Transparency density of a nitride quantum well: a two-subband model

A quantum well is transparent at a given photon energy when stimulated emission and absorption at that energy cancel. The sheet density of carriers at which this happens at the band edge is the transparency density n_tr. We find it for one electron subband and one hole subband, solve for it in closed form at three mass ratios, and work out what a lighter upper hole band does in a model of a semipolar InGaN well. At each "Predict", settle on an answer before reading on.

1. The model

Along the growth direction the model has two basis functions, one electron envelope and one hole envelope. Motion in the plane is free. The premises are these.

(a) Each subband is parabolic, has twofold spin degeneracy and has no upper limit of kinetic energy. The electron subband begins at E_c and the hole subband at E_v. The band-edge photon energy is E_0 = E_c − E_v.

(b) The carriers do not interact. Each kind is in equilibrium within its own subband at a common temperature T, with quasi-Fermi levels F_c and F_v.

(c) Electrons and holes have the same sheet density n.

(d) Light couples to the well through interband transitions that conserve the in-plane wave vector and have no broadening. The matrix element of the edge transition is not zero.

Measure the electron kinetic energy ε_e upward from E_c and the hole kinetic energy ε_h downward from E_v. Define μ_e = F_c − E_c and μ_h = E_v − F_v. Both kinds of carrier then have an occupation of the form

f = 1/{1 + exp[(ε − μ)/k_BT]}.   (1)

Here f_e is the probability that a conduction state holds an electron, and f_h is the probability that a valence state lacks one.

2. One transition, four configurations

Take one conduction state and the valence state to which light couples it. The pair can be empty, hold an electron, hold a hole, or hold both.

Predict: which configurations absorb, and which emit?

The empty pair absorbs, because a photon can create an electron and a hole in it. Its probability is (1 − f_e)(1 − f_h). The pair with both carriers emits, and its probability is f_e f_h. A pair with a single carrier does neither: the Pauli principle blocks absorption, and recombination lacks a partner.

By Fermi's golden rule, absorption and stimulated emission have the same rate coefficient W, proportional to the photon number and to the squared overlap of the two envelopes. The net rate of stimulated emission is

W[f_e f_h − (1 − f_e)(1 − f_h)] = W(f_e + f_h − 1).   (2)

Predict: as carriers are added, which transition becomes transparent first?

Equation (1) gives (1 − f)/f = exp[(ε − μ)/k_BT]. Taking the factor f_e f_h out of the bracket in (2) therefore yields

f_e + f_h − 1 = f_e f_h {1 − exp[(ε_e + ε_h − μ_e − μ_h)/k_BT]}.   (3)

A transition amplifies when ε_e + ε_h < μ_e + μ_h. Both μ_e and μ_h rise with n, so the first to become transparent is the edge transition, ε_e = ε_h = 0. It does so at μ_e + μ_h = 0, or F_c − F_v = E_0, which is the Bernard–Duraffourg condition. With P_e and P_h for the occupations at the edge, the condition reads

P_e + P_h = 1.   (4)

3. A first attempt with two levels

To turn (4) into a density we need the relation between n and the edge occupations. As a trial, collapse each subband into a single level, with g_c electron states and g_v hole states per unit area.

Predict: what is the transparency density of this two-level system?

Every carrier now sits at the edge, so P_e = n/g_c and P_h = n/g_v. Equation (4) is linear in n, and its solution is

n_flat = g_c g_v/(g_c + g_v).   (5)

For equal degeneracies each level is half full.

4. Restoring the motion in the plane

In a subband, carriers also occupy states above the edge. These count toward n but do not enter (4). To allow for unequal in-plane directions in the semipolar well, give a subband two principal masses:

ε = ħ²k_x²/(2m_x) + ħ²k_y²/(2m_y).

Predict: which average of m_x and m_y sets the density of states?

The states below energy ε fill an ellipse in the wave-vector plane with semi-axes √(2m_x ε)/ħ and √(2m_y ε)/ħ. Its area is 2πmε/ħ², where m = √(m_x m_y). Multiplying by 2/(2π)², which includes spin, gives mε/(πħ²) states per unit area. The density of states is thus the constant m/(πħ²), and the average is the geometric mean.

Call this mass m_c for electrons and m_v for holes, and define

N_c = m_c k_BT/(πħ²),   N_v = m_v k_BT/(πħ²).   (6)

Put x = ε/k_BT and η = μ/k_BT. The function −ln[1 + exp(η − x)] is an antiderivative of the occupation, so for either subband

n = N ∫₀^∞ dx/[1 + exp(x − η)] = N ln[1 + exp(η)].   (7)

Predict: can η be eliminated between (7) and the edge occupation?

It can. By (1), the edge state is unoccupied with probability 1 − P = 1/[1 + exp(η)], the reciprocal of the argument of the logarithm in (7). Hence

P_e = 1 − exp(−n/N_c),   P_h = 1 − exp(−n/N_v).   (8)

Substituting in (4) gives the transparency condition

exp(−n_tr/N_c) + exp(−n_tr/N_v) = 1.   (9)

The in-plane continuum is needed for (8). A finite set of levels with g states per unit area in all becomes full as n approaches g, and its edge occupation then tends to 1. The occupation (8) is still below 1 at n = g. No finite set of levels reproduces it at every density, so we keep two envelopes, each with its continuum.

Predict: a polarisation field across the well shifts E_0 and changes the overlap of the envelopes. At fixed masses, does it move n_tr?

It does not, provided that the overlap stays nonzero. The overlap enters through W, which multiplies (2) without changing its zero, and E_0 is absent from (9). The field changes the photon energy of the edge and the magnitude of the net rate, while n_tr is fixed by m_c, m_v and T.

5. Three closed forms

Let r = m_v/m_c and y = exp(−n_tr/N_v). Since N_v = rN_c, the first term of (9) is y^r, and

y^r + y = 1,   n_tr = rN_c ln(1/y).   (10)

By (8), P_h = 1 − y at transparency, so y is the electron occupation P_e.

Equal masses, r = 1. Here y = 1/2 and

n_tr = N_c ln 2.   (11)

Predict: when the holes are twice as heavy as the electrons, is y above or below 1/2?

For r = 2, equation (10) is y² + y = 1. Its positive root is y = (√5 − 1)/2 = 1/φ, where φ = (1 + √5)/2 is the golden ratio. Thus

n_tr = 2N_c ln φ.   (12)

The electron occupation is 0.618, above 1/2. The same number of carriers is spread over twice as many states in the hole subband, so the hole edge is less occupied and the electrons make up the difference in (4).

For r = 5 the polynomial factorises:

y⁵ + y − 1 = (y² − y + 1)(y³ + y² − 1).

The first factor equals (y − 1/2)² + 3/4 and is positive. With ρ = 1/y, the second vanishes when ρ³ − ρ = 1. Substituting ρ = (2/√3) cosh t and using cosh 3t = 4 cosh³t − 3 cosh t turns this into cosh 3t = 3√3/2. Therefore

ρ = (2/√3) cosh[(1/3) arcosh(3√3/2)] = 1.3247,
n_tr = 5N_c ln ρ.   (13)

The quasi-Fermi levels follow from exp(μ_e/k_BT) = P_e/(1 − P_e) = y/y^r:

μ_e = −μ_h = (r − 1) k_BT ln(1/y).   (14)

For r > 1, F_c lies inside the electron subband, and F_v lies in the gap by the same amount.

6. Numbers for two model wells

Take T = 300 K, so that k_BT = 25.9 meV. All masses below are assumed parameters, in units of the free-electron mass m_0, and the results are those of the model.

Both wells have an assumed electron mass m_c = 0.2 m_0, which gives N_c = 2.16 × 10¹² cm⁻².

Well A stands for the semipolar well with a light upper hole band. Its assumed principal hole masses are 0.2 m_0 and 0.8 m_0. Their geometric mean is 0.40 m_0, so r = 2 and N_v = 4.32 × 10¹² cm⁻².

Well B is a reference with an assumed isotropic hole mass of 1.0 m_0, so r = 5 and N_v = 1.08 × 10¹³ cm⁻².

Predict: the hole mass of A is 2/5 that of B. Is its transparency density also 2/5 as large?

Equations (12) to (14) give

Well A: n_tr = 2.08 × 10¹² cm⁻², P_e = 0.618, P_h = 0.382, μ_e = 12.4 meV.
Well B: n_tr = 3.04 × 10¹² cm⁻², P_e = 0.755, P_h = 0.245, μ_e = 29.1 meV.

The ratio of densities is 2 ln φ/(5 ln ρ) = 0.685, which is larger than 2/5. The lighter band lowers N_v, but transparency is then reached at a higher hole occupation, and this offsets part of the reduction.

Predict: with n = 2.5 × 10¹² cm⁻² in each well, which one amplifies at the edge?

This density lies between the two values of n_tr. From (8), P_e + P_h − 1 is 0.125 in A, which amplifies, and −0.108 in B, which absorbs. By (3), the gain in A extends from E_0 to E_0 + μ_e + μ_h. Inverting (7) gives the width of this interval:

μ_e + μ_h = k_BT ln{[exp(n/N_c) − 1][exp(n/N_v) − 1]} = 13.9 meV.

7. Comparison with the general statement

Equation (9) holds for any positive masses under premises (a) to (d). Its left side falls strictly from 2 to 0 as the density grows from zero, so it has a single root, with absorption below it and edge gain above it. By (10), n_tr/N_c depends on r alone. At fixed masses n_tr is therefore proportional to T.

Predict: if the two-level system is given g_c = N_c and g_v = N_v, does it overestimate or underestimate n_tr?

Write a = n_tr/N_c and b = n_tr/N_v. The arithmetic mean of exp(−a) and exp(−b) is 1/2 by (9), and it cannot be less than their geometric mean exp[−(a + b)/2]. Hence a + b ≥ 2 ln 2, or

n_tr ≥ (2 ln 2) n_flat,   (15)

with equality for equal masses. The two-level system underestimates the density, since it places every carrier at the edge. The table lists densities in units of N_c.

r | closed form | numerical root of (9) | bound (15) | n_flat
1 | 0.69315 | 0.69315 | 0.69315 | 1/2
2 | 0.96242 | 0.96242 | 0.92420 | 2/3
5 | 1.4060 | 1.4060 | 1.1552 | 5/6

Predict: does a lighter hole band lower n_tr at every mass ratio?

Differentiate (9) at fixed m_c and T:

a exp(−a) d ln n_tr + b exp(−b) (d ln n_tr − d ln m_v) = 0.

With a = rb, exp(−a) = y^r and exp(−b) = y, this becomes

d ln n_tr/d ln m_v = 1/[1 + r y^(r−1)].   (16)

The right side lies between 0 and 1 for every r > 0. A lighter hole band thus lowers n_tr, and does so less than in proportion to the mass, as wells A and B showed. The slope is 1/2 at r = 1, 1/√5 = 0.447 at r = 2, and 0.381 at r = 5.

How does n_tr vary between the three closed forms, and how closely does the two-level system follow it? The plot shows the root of (9), the bound (15) and n_flat against r at fixed m_c and T, in units of N_c, with points for equal masses, well A (r = 2) and well B (r = 5). The root rises less than in proportion to r and touches the bound only at r = 1, while n_flat lies below both and falls further behind as the holes become heavier.

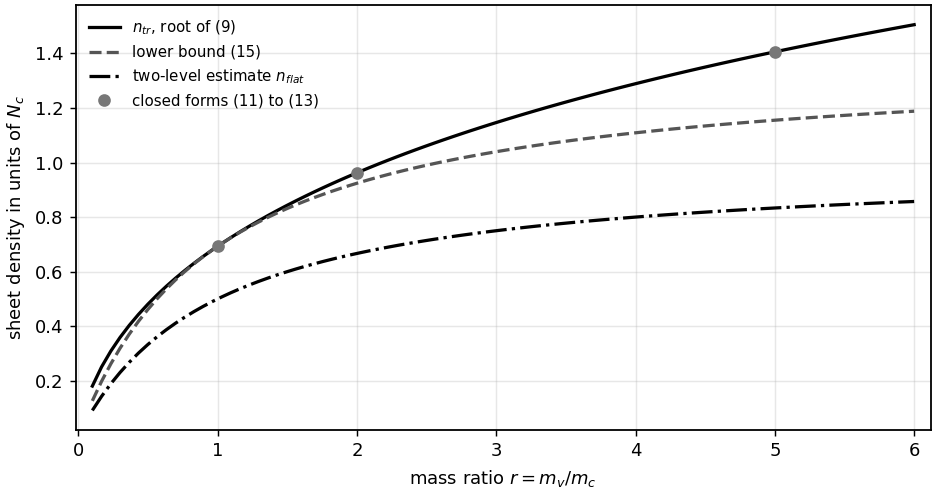

8. A heavy band beneath the light one

Now enlarge well A by a second hole subband, with the hole mass of well B, whose edge lies an energy Δ > 0 below E_v. Both hole subbands share F_v, and their densities add up to n.

Predict: which survives, condition (4) or condition (9)?

Condition (4) survives, because it concerns the edge pair alone. Condition (9) changes, because (8) assigned all the holes to one subband. Put z = exp(μ_h/k_BT). At transparency μ_e = −μ_h, so n_tr = N_c ln(1 + 1/z). Applying (7) to each of the three subbands and equating the electron and hole densities gives

ln(1 + 1/z) = 2 ln(1 + z) + 5 ln[1 + z exp(−Δ/k_BT)].   (17)

The left side falls with z and the right side rises. The last term is positive, so it lowers the root z and raises n_tr. It shrinks as Δ grows, and n_tr falls toward the value (12). For an assumed Δ = 50 meV, the numerical root gives n_tr = 2.43 × 10¹² cm⁻², between the values for A and B.

Predict: how large must Δ be for the enlarged well to reach transparency at a lower density than well B?

At the break-even splitting Δ* the two wells have the same electron density and hence the same z. In well B, z = P_h/(1 − P_h) = ρ − 1 and ln(1 + 1/z) = 5 ln ρ. Equation (17) then reduces to 3 ln ρ = 5 ln[1 + (ρ − 1) exp(−Δ*/k_BT)], so

Δ* = k_BT ln[(ρ − 1)/(ρ^(3/5) − 1)] = 14.7 meV.

In this model the light upper band gives a lower transparency density than well B when the heavy band lies more than 14.7 meV beneath it.